\section*{When does a germanium wire start to form oxide?}

Germanium in low-pressure oxygen has two ways to handle the oxygen that reacts with it. In active oxidation the oxygen leaves again as a vapour,
\begin{equation}
2\,\mathrm{Ge(s)}+\mathrm{O_2(g)}\rightarrow 2\,\mathrm{GeO(g)},
\label{active}
\end{equation}
and the surface stays free of oxide. In passive oxidation oxygen stays behind and forms solid GeO$_2$. This guide finds the O$_2$ pressure $p^*$ that separates the two, for a nanowire that starts without oxide. It does so twice, by different methods. Cover the text below each \textbf{Predict} and commit to an answer before you read on.

\subsection*{The model and its symbols}

The wire is a convex body. The gas, the chamber walls and the wire share one temperature $T$, and the O$_2$ pressure is held at $p$. The flow is molecular: O$_2$ reaches the wire with the equilibrium distribution of the distant gas, and GeO that leaves the wire does not return. Both vapours are ideal gases, with molecular masses $M_{\mathrm{O_2}}$ and $M_{\mathrm{GeO}}$.

Three quantities describe the surface.
\begin{itemize}
\item $s$ is the fraction of incident O$_2$ molecules that react. The others return to the gas as O$_2$. It is a constant up to the appearance of the first oxide.
\item $p_{\mathrm{eq}}$ is the GeO pressure in equilibrium with coexisting solid Ge and GeO$_2$ at $T$, taken for the wire's own surface:
\begin{equation}
\mathrm{Ge(s)}+\mathrm{GeO_2(s)}\rightleftharpoons 2\,\mathrm{GeO(g)}.
\label{coex}
\end{equation}
\item The evaporation coefficient of GeO is one.
\end{itemize}
Reacted oxygen stays at the surface until it leaves as GeO or becomes part of GeO$_2$.

\subsection*{Route A: molecular speeds and an oxygen account}

\textbf{Predict.} Gas molecules of mass $M$ at pressure $P$ strike a surface. If $M$ is made four times larger at fixed $P$ and $T$, what happens to the number of impacts per area and time?

\textbf{Work it out.} The gas has the number density $P/(k_BT)$, and the velocity component $v$ towards the surface has a Maxwell distribution. Molecules with component $v$ arrive at a rate proportional to $v$, so the impact flux is
\begin{equation}
J=\frac{P}{k_BT}\int_0^\infty v\,\sqrt{\frac{M}{2\pi k_BT}}\;e^{-Mv^2/(2k_BT)}\,dv
=\frac{P}{\sqrt{2\pi Mk_BT}}.
\label{hk}
\end{equation}
The flux is halved. Each point of a convex wire faces a full half-space of gas, so equation (\ref{hk}) holds all over its surface.

\textbf{Predict.} How fast can GeO leave the wire, if nothing but its equilibrium pressure is known?

\textbf{Work it out.} Let $p_s$ be the pressure of GeO gas that would be in equilibrium with the present surface layer. In that equilibrium, evaporation equals condensation. With a coefficient of one, every GeO molecule that strikes the surface condenses, so both fluxes equal the impact flux at $p_s$. Take the emission to depend on the state of the surface and not on the gas outside. It then keeps this value when the GeO gas is removed:
\begin{equation}
J_{\mathrm{GeO}}=\frac{p_s}{\sqrt{2\pi M_{\mathrm{GeO}}k_BT}}.
\label{emit}
\end{equation}

Now keep an account of the oxygen atoms $N$ held per unit area. Each reacted O$_2$ brings two atoms and each GeO takes one away:
\begin{equation}
\frac{dN}{dt}=\frac{2sp}{\sqrt{2\pi M_{\mathrm{O_2}}k_BT}}-\frac{p_s}{\sqrt{2\pi M_{\mathrm{GeO}}k_BT}}.
\label{account}
\end{equation}
Let $p_s$ rise continuously with $N$, from zero on the clean surface up to $p_{\mathrm{eq}}$. At $p_{\mathrm{eq}}$ the reverse of reaction (\ref{coex}) turns further GeO into Ge and GeO$_2$, and we take this conversion to be fast enough to hold $p_s$ there. The largest emission flux is therefore equation (\ref{emit}) with $p_s=p_{\mathrm{eq}}$.

\textbf{Predict.} Start at $N=0$. Which two fates does equation (\ref{account}) allow?

\textbf{Work it out.} At first $dN/dt$ is positive, and it falls as $p_s$ rises. If the supply is smaller than the largest emission flux, $N$ approaches a steady value at which $p_s<p_{\mathrm{eq}}$, and no oxide forms. If the supply is larger, $dN/dt$ is still positive when $p_s$ reaches $p_{\mathrm{eq}}$, and the surplus oxygen collects as GeO$_2$. The boundary is the equality
\begin{equation}
\frac{2sp^*}{\sqrt{M_{\mathrm{O_2}}}}=\frac{p_{\mathrm{eq}}}{\sqrt{M_{\mathrm{GeO}}}},
\label{balance}
\end{equation}
in which the common factor $\sqrt{2\pi k_BT}$ has cancelled. Hence
\begin{equation}
p^*=\frac{p_{\mathrm{eq}}}{2s}\sqrt{\frac{M_{\mathrm{O_2}}}{M_{\mathrm{GeO}}}}.
\label{result}
\end{equation}
The wire's diameter does not appear explicitly, because supply and loss are both counted per unit of the same area.

\subsection*{Route B: counting states and comparing chemical potentials}

This route makes no use of the history of $N$. It asks whether making oxide from the steady surface layer lowers the free energy.

\textbf{Predict.} A dilute gas has chemical potential $\mu$. Its pressure follows from the sum over all momentum states. Which length do you expect to carry the dependence on mass?

\textbf{Work it out.} Let $z$ be the partition function of a molecule's internal states. A volume $V$ holds $V\,d^3q/h^3$ translational states in the momentum element $d^3q$. In the dilute limit the grand partition function $\Xi$ obeys
\begin{equation}
\frac{PV}{k_BT}=\ln\Xi=\frac{V z\,e^{\mu/k_BT}}{h^3}\int e^{-q^2/(2Mk_BT)}\,d^3q .
\end{equation}
The integral is $(2\pi Mk_BT)^{3/2}$, so
\begin{equation}
P=\frac{k_BT\,z\,e^{\mu/k_BT}}{\lambda^3},\qquad \lambda=\frac{h}{\sqrt{2\pi Mk_BT}}.
\label{pressure}
\end{equation}
The length is the thermal wavelength $\lambda$.

Next count the molecules that cross a plane in one direction. A state with normal momentum $q_n>0$ carries its molecules across at speed $q_n/M$. Summing over the transverse momentum $\mathbf q_t$ and over $q_n$ gives
\begin{equation}
J=\frac{z\,e^{\mu/k_BT}}{h^3}\int e^{-q_t^2/(2Mk_BT)}d^2q_t\int_0^\infty\frac{q_n}{M}\,e^{-q_n^2/(2Mk_BT)}dq_n .
\end{equation}
The first integral is $2\pi Mk_BT$ and the second is $k_BT$, so
\begin{equation}
J=\frac{k_BT}{h\lambda^2}\,z\,e^{\mu/k_BT}.
\label{count}
\end{equation}
Dividing equation (\ref{count}) by equation (\ref{pressure}) gives $J=P\lambda/h$ for a gas of known pressure.

\textbf{Predict.} Just outside the wire, which states are filled by the gas and which by the surface?

\textbf{Work it out.} The inward O$_2$ states are filled by the gas, which gives the incident flux $p\lambda_{\mathrm{O_2}}/h$. The outward GeO states are filled by the surface layer, whose GeO has chemical potential $\mu_s$. A unit evaporation coefficient means that these states have the full occupation set by $\mu_s$. The inward GeO states are empty. For a steady, oxide-free surface, conservation of oxygen reads
\begin{equation}
2s\,\frac{p\lambda_{\mathrm{O_2}}}{h}=\frac{k_BT}{h\lambda_{\mathrm{GeO}}^2}\,z_{\mathrm{GeO}}\,e^{\mu_s/k_BT}.
\label{steady}
\end{equation}

Is this surface stable against oxide? The driving force for $2\,\mathrm{GeO(surface)}\rightarrow\mathrm{Ge}+\mathrm{GeO_2}$ is the affinity
\begin{equation}
\mathcal A=2\mu_s-\mu_{\mathrm{Ge}}-\mu_{\mathrm{GeO_2}}=2(\mu_s-\mu_{\mathrm{eq}}),
\end{equation}
where $\mu_{\mathrm{eq}}$ is the chemical potential of GeO gas at $p_{\mathrm{eq}}$. The second form follows from equilibrium (\ref{coex}), which requires $2\mu_{\mathrm{eq}}=\mu_{\mathrm{Ge}}+\mu_{\mathrm{GeO_2}}$. A positive $\mathcal A$ means that oxide formation lowers the free energy.

\textbf{Predict.} The internal partition function $z_{\mathrm{GeO}}$ is unknown. Does it survive in $\mathcal A$?

\textbf{Work it out.} Equation (\ref{pressure}) at coexistence gives $z_{\mathrm{GeO}}e^{\mu_{\mathrm{eq}}/k_BT}=p_{\mathrm{eq}}\lambda_{\mathrm{GeO}}^3/(k_BT)$. Equation (\ref{steady}) gives $z_{\mathrm{GeO}}e^{\mu_s/k_BT}=2sp\,\lambda_{\mathrm{O_2}}\lambda_{\mathrm{GeO}}^2/(k_BT)$. In their ratio $z_{\mathrm{GeO}}$ cancels:
\begin{equation}
e^{(\mu_s-\mu_{\mathrm{eq}})/k_BT}=\frac{2sp}{p_{\mathrm{eq}}}\,\frac{\lambda_{\mathrm{O_2}}}{\lambda_{\mathrm{GeO}}}
=\frac{2sp}{p_{\mathrm{eq}}}\sqrt{\frac{M_{\mathrm{GeO}}}{M_{\mathrm{O_2}}}}.
\end{equation}
The right-hand side equals one at the pressure $p^*$ of equation (\ref{result}), so
\begin{equation}
\mathcal A=2k_BT\ln\frac{p}{p^*}.
\label{affinity}
\end{equation}
The affinity changes sign at $p^*$. Below it the oxide-free steady surface is stable against GeO$_2$, and above it oxide formation is favoured.

\subsection*{Numbers for a model wire}

Take a model germanium nanowire of diameter 100 nm at 600 $^\circ$C, or 873.15 K. Its parameters are an assumed equilibrium pressure $p_{\mathrm{eq}}=$ 1 Pa and an assumed reaction probability $s=$ 0.05. The atomic masses are 72.63 amu for Ge and 15.999 amu for O.

\textbf{Predict.} Will $p^*$ lie above or below $p_{\mathrm{eq}}$?

\textbf{Work it out.} The mass factor $\sqrt{M_{\mathrm{O_2}}/M_{\mathrm{GeO}}}$ is 0.601 and the factor $1/(2s)$ is 10. The small reaction probability wins, and equation (\ref{result}) gives
\begin{center}
$p^*=$ 6.01 Pa.
\end{center}
At this pressure the GeO flux leaving the wire is 9.47 × 10¹⁷ cm$^{-2}$\,s$^{-1}$. Equation (\ref{affinity}) then sorts two trial pressures:
\begin{center}
\begin{tabular}{ccc}
$p$ (Pa) & $\mathcal A$ (meV) & oxidation\\
\hline
2 & $-166$ & active\\
20 & $181$ & passive
\end{tabular}
\end{center}

The plot below compares the oxygen supply to the oxide-free surface with the largest loss as GeO, at 600 $^\circ$C with $s=$ 0.05 and $p_{\mathrm{eq}}=$ 1 Pa. The supply grows in proportion to $p$ and meets the constant limit at $p^*$. To the left GeO can carry away all the reacted oxygen; to the right the supply exceeds the limit, and oxide starts to form.

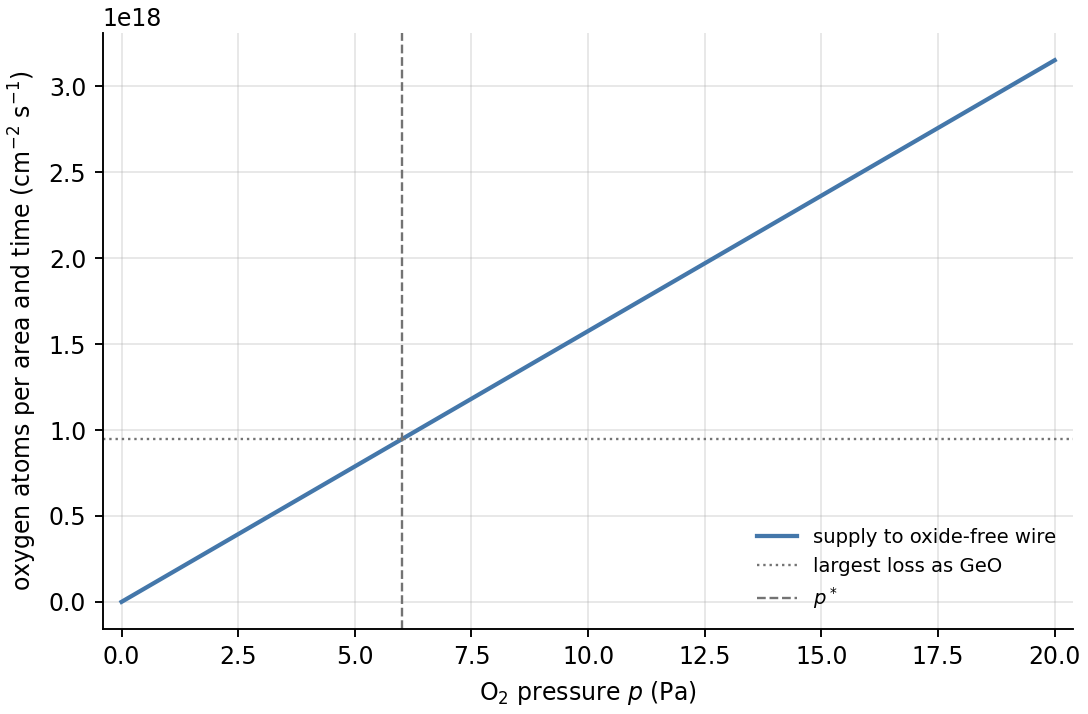

Check the molecular-flow premise at the higher pressure. For hard spheres of assumed diameter $d=$ 0.4 nm, the mean free path $k_BT/(\sqrt2\,\pi d^2p)$ in O$_2$ is 0.848 mm, which is 8480 times the wire diameter.

\textbf{Predict.} A reader forgets that one O$_2$ molecule supplies two GeO molecules. Which way does the answer err?

\textbf{Work it out.} The factor 2 disappears from the supply in equation (\ref{balance}), and the pressure comes out as 12.0 Pa, twice the model's value.

\subsection*{What each route assumes}

\textbf{Both routes} assume the model stated at the start: a convex wire, one temperature, ideal gases, molecular flow without returning GeO, a constant $s$, a unit evaporation coefficient, and GeO as the sole vapour that carries oxygen away from the reaction.

\textbf{Route A} adds the Maxwell distribution of velocities. It obtains the emission from the balance of evaporation and condensation, and assumes that this emission is unchanged when the GeO gas is removed. It also assumes that $p_s$ rises continuously with the retained oxygen, and that conversion to GeO$_2$ is fast enough to hold $p_s$ at $p_{\mathrm{eq}}$. In return it describes how the surface reaches either fate.

\textbf{Route B} adds dilute occupation of the translational states, and a surface layer in internal equilibrium, so that its GeO has a chemical potential $\mu_s$. It assumes that a steady oxide-free state exists for comparison, and that oxide appears as soon as $\mathcal A$ is positive, without a nucleation barrier. It needs no relation between $p_s$ and $N$, and in return it gives the driving force on either side of the boundary.